# Absorption and mean field in a silicon grating from its Rayleigh orders

## Problem

Model: silicon ridges on a thin lossless film, carried by a quartz half-space. The half-space is treated as lossless and isotropic, with assumed index $n_s=$ 1.5. The silicon has uniform permittivity with assumed imaginary part $\varepsilon''=$ 3.5. All media are nonmagnetic; vacuum lies above.

TE light ($E$ along the ridges) of wavelength $\lambda=$ 405 nm arrives from vacuum at $\theta_0=$ 30°. The readings below were made for the exercise and are rounded as data are. Each is an order's power divided by the incident power; transmitted powers refer to the quartz.

| Order $m$ | reflected | transmitted |
|---|---|---|
| $0$ | 0.214 | 0.351 |
| $-1$ | 0.062 | 0.108 |

- The reflected order $-1$ returns on the source side at $\beta=$ 43.7° ± 0.1° from the normal.
- Each power reading has an independent standard error $\sigma=$ 0.003. All four share a relative calibration error $\gamma$ of standard deviation $\sigma_\gamma=$ 0.01.
- The silicon cross-section per period is $S=$ 7200 nm², with relative standard error $\sigma_S=$ 0.03.
- $\lambda$, $\theta_0$ and $\varepsilon''$ are taken as error-free.

Find the period $p$, the absorbed fraction $A$ and the mean intensity in the silicon,
$$U=\frac1S\int_{\rm Si}|E|^2\,dx\,dz ,$$
for unit incident amplitude.

## Energy balance

Convention: time factor $e^{-i\omega t}$, so absorption means $\mathrm{Im}\,\varepsilon>0$; $z$ points into the quartz. With $k_0=2\pi/\lambda$ and $k_{xm}=k_0\sin\theta_0+2\pi m/p$,
$$k_{zm}=\sqrt{k_0^2-k_{xm}^2},\qquad k'_{zm}=\sqrt{n_s^2k_0^2-k_{xm}^2},$$
each root positive real or positive imaginary. Write $k_{z0}=k_0\cos\theta_0$.

Above the grating:
$$E=e^{i(k_{x0}x+k_{z0}z)}+\sum_m r_m e^{i(k_{xm}x-k_{zm}z)}.$$
In the quartz:
$$E=\sum_m t_m e^{i(k_{xm}x+k'_{zm}z)}.$$

1. The field obeys $\nabla^2E+k_0^2\varepsilon E=0$. Multiply by $E^*$ and take the imaginary part:
$$\nabla\cdot\mathrm{Im}(E^*\nabla E)=-k_0^2\,\mathrm{Im}(\varepsilon)\,|E|^2 .$$
2. Integrate over one period, from a plane in vacuum to a plane in the quartz. $E$ and its normal derivative are continuous at interfaces. The side walls cancel, because $E^*\partial_xE$ is periodic.
3. Integration over $x$ removes products of different orders. The incident wave and $r_0$ share one $k_x$, but their cross terms in $E^*\partial_zE$ sum to a real number. An evanescent order also gives a real $E^*\partial_zE$. Hence
$$\int_0^p\mathrm{Im}(E^*\partial_zE)\,dx=\begin{cases}p\,\big[k_{z0}-\sum_m|r_m|^2\,\mathrm{Re}\,k_{zm}\big]&\text{vacuum}\\[2pt] p\sum_m|t_m|^2\,\mathrm{Re}\,k'_{zm}&\text{quartz.}\end{cases}$$
4. The vacuum value minus the quartz value equals the absorption integral. Divide by $pk_{z0}$:
$$\boxed{1-\sum_mR_m-\sum_mT_m=\frac{k_0^2}{p\,k_{z0}}\int_{\rm cell}\mathrm{Im}(\varepsilon)\,|E|^2\,dx\,dz}$$
$$R_m=|r_m|^2\frac{\mathrm{Re}\,k_{zm}}{k_{z0}},\qquad T_m=|t_m|^2\frac{\mathrm{Re}\,k'_{zm}}{k_{z0}} .$$

The time-averaged flux along $z$ is $\mathrm{Im}(E^*\partial_zE)/(2\omega\mu_0)$, so $R_m$ and $T_m$ are the measured power ratios.

## Inversion

**Period.** For $m=-1$, $k_{x,-1}=-k_0\sin\beta$, so
$$p=\frac{\lambda}{\sin\theta_0+\sin\beta}= 340.1\ \text{nm}.$$

**Completeness.** Orders $+1$ and $-2$ have $|k_{xm}|/k_0=$ 1.69 and 1.88. Both exceed $n_s$, and orders further out have larger $|k_{xm}|$. The four readings therefore cover every propagating order.

**Absorbed fraction.** With $Q$ the sum of the readings,
$$A=1-Q= 0.265.$$

**Mean intensity.** The silicon is the sole absorber in the model, so the integral equals $\varepsilon''SU$:
$$U=\frac{A\,p\,k_{z0}}{k_0^2\,\varepsilon''S}=\frac{A\,\lambda\,p\cos\theta_0}{2\pi\,\varepsilon''S}= 0.200.$$

The data fix the product $\varepsilon''U$; the separate value of $U$ rests on the assumed $\varepsilon''$. Omitting the two $m=-1$ readings would raise $A$ to 0.435 and $U$ to 0.328.

## Errors

To first order, with independent reading errors $e_j$,
$$\delta A=-\sum_{j=1}^4e_j-Q\gamma\quad\Rightarrow\quad\sigma_A^2=4\sigma^2+(1-A)^2\sigma_\gamma^2 .$$
The calibration error enters $A$ coherently, and its relative effect is $(1-A)\sigma_\gamma/A$. At fixed $\sigma_\gamma$ this grows as $A$ falls.

For the period, with $\sigma_\beta$ in radians,
$$\frac{\sigma_p}{p}=\frac{\cos\beta}{\sin\theta_0+\sin\beta}\,\sigma_\beta .$$

The errors of $A$, $p$ and $S$ are independent, and $U\propto Ap/S$:
$$\left(\frac{\sigma_U}{U}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{\sigma_p}{p}\right)^2+\sigma_S^2 .$$

| Source | relative error of $U$ |
|---|---|
| four independent readings | 0.023 |
| common calibration | 0.028 |
| cross-section | 0.03 |
| period | 0.0011 |
| combined | 0.047 |

## Answer

- $p=$ 340.1 ± 0.4 nm
- $A=$ 0.265 ± 0.009
- $U=$ 0.200 ± 0.009, for the assumed $\varepsilon''$

The cross-section error and the common calibration error each contribute more to $\sigma_U$ than the four independent readings together.

The plot below shows the relative error of $U$ and its main contributions against the absorbed fraction $A$, with $\sigma=$ 0.003, $\sigma_\gamma=$ 0.01, $\sigma_S=$ 0.03 and the relative period error held fixed. The calibration contribution exceeds that of the four readings below $A=$ 0.40 and that of the cross-section below $A=$ 0.25. The combined error rises steeply towards weak absorption, while at large $A$ the cross-section is the largest contribution.

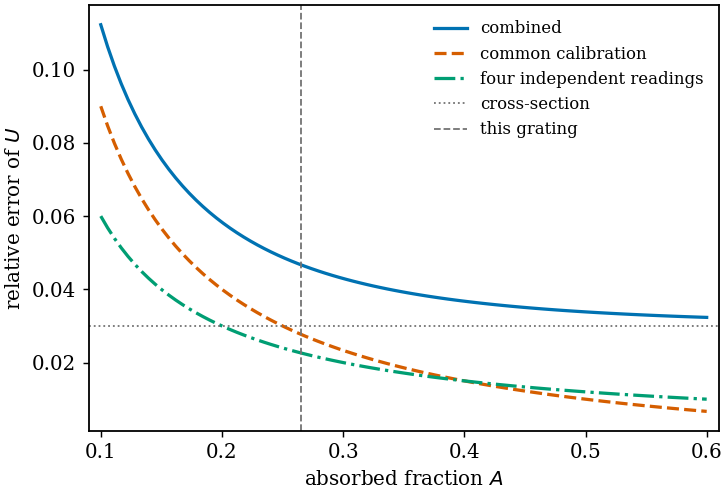

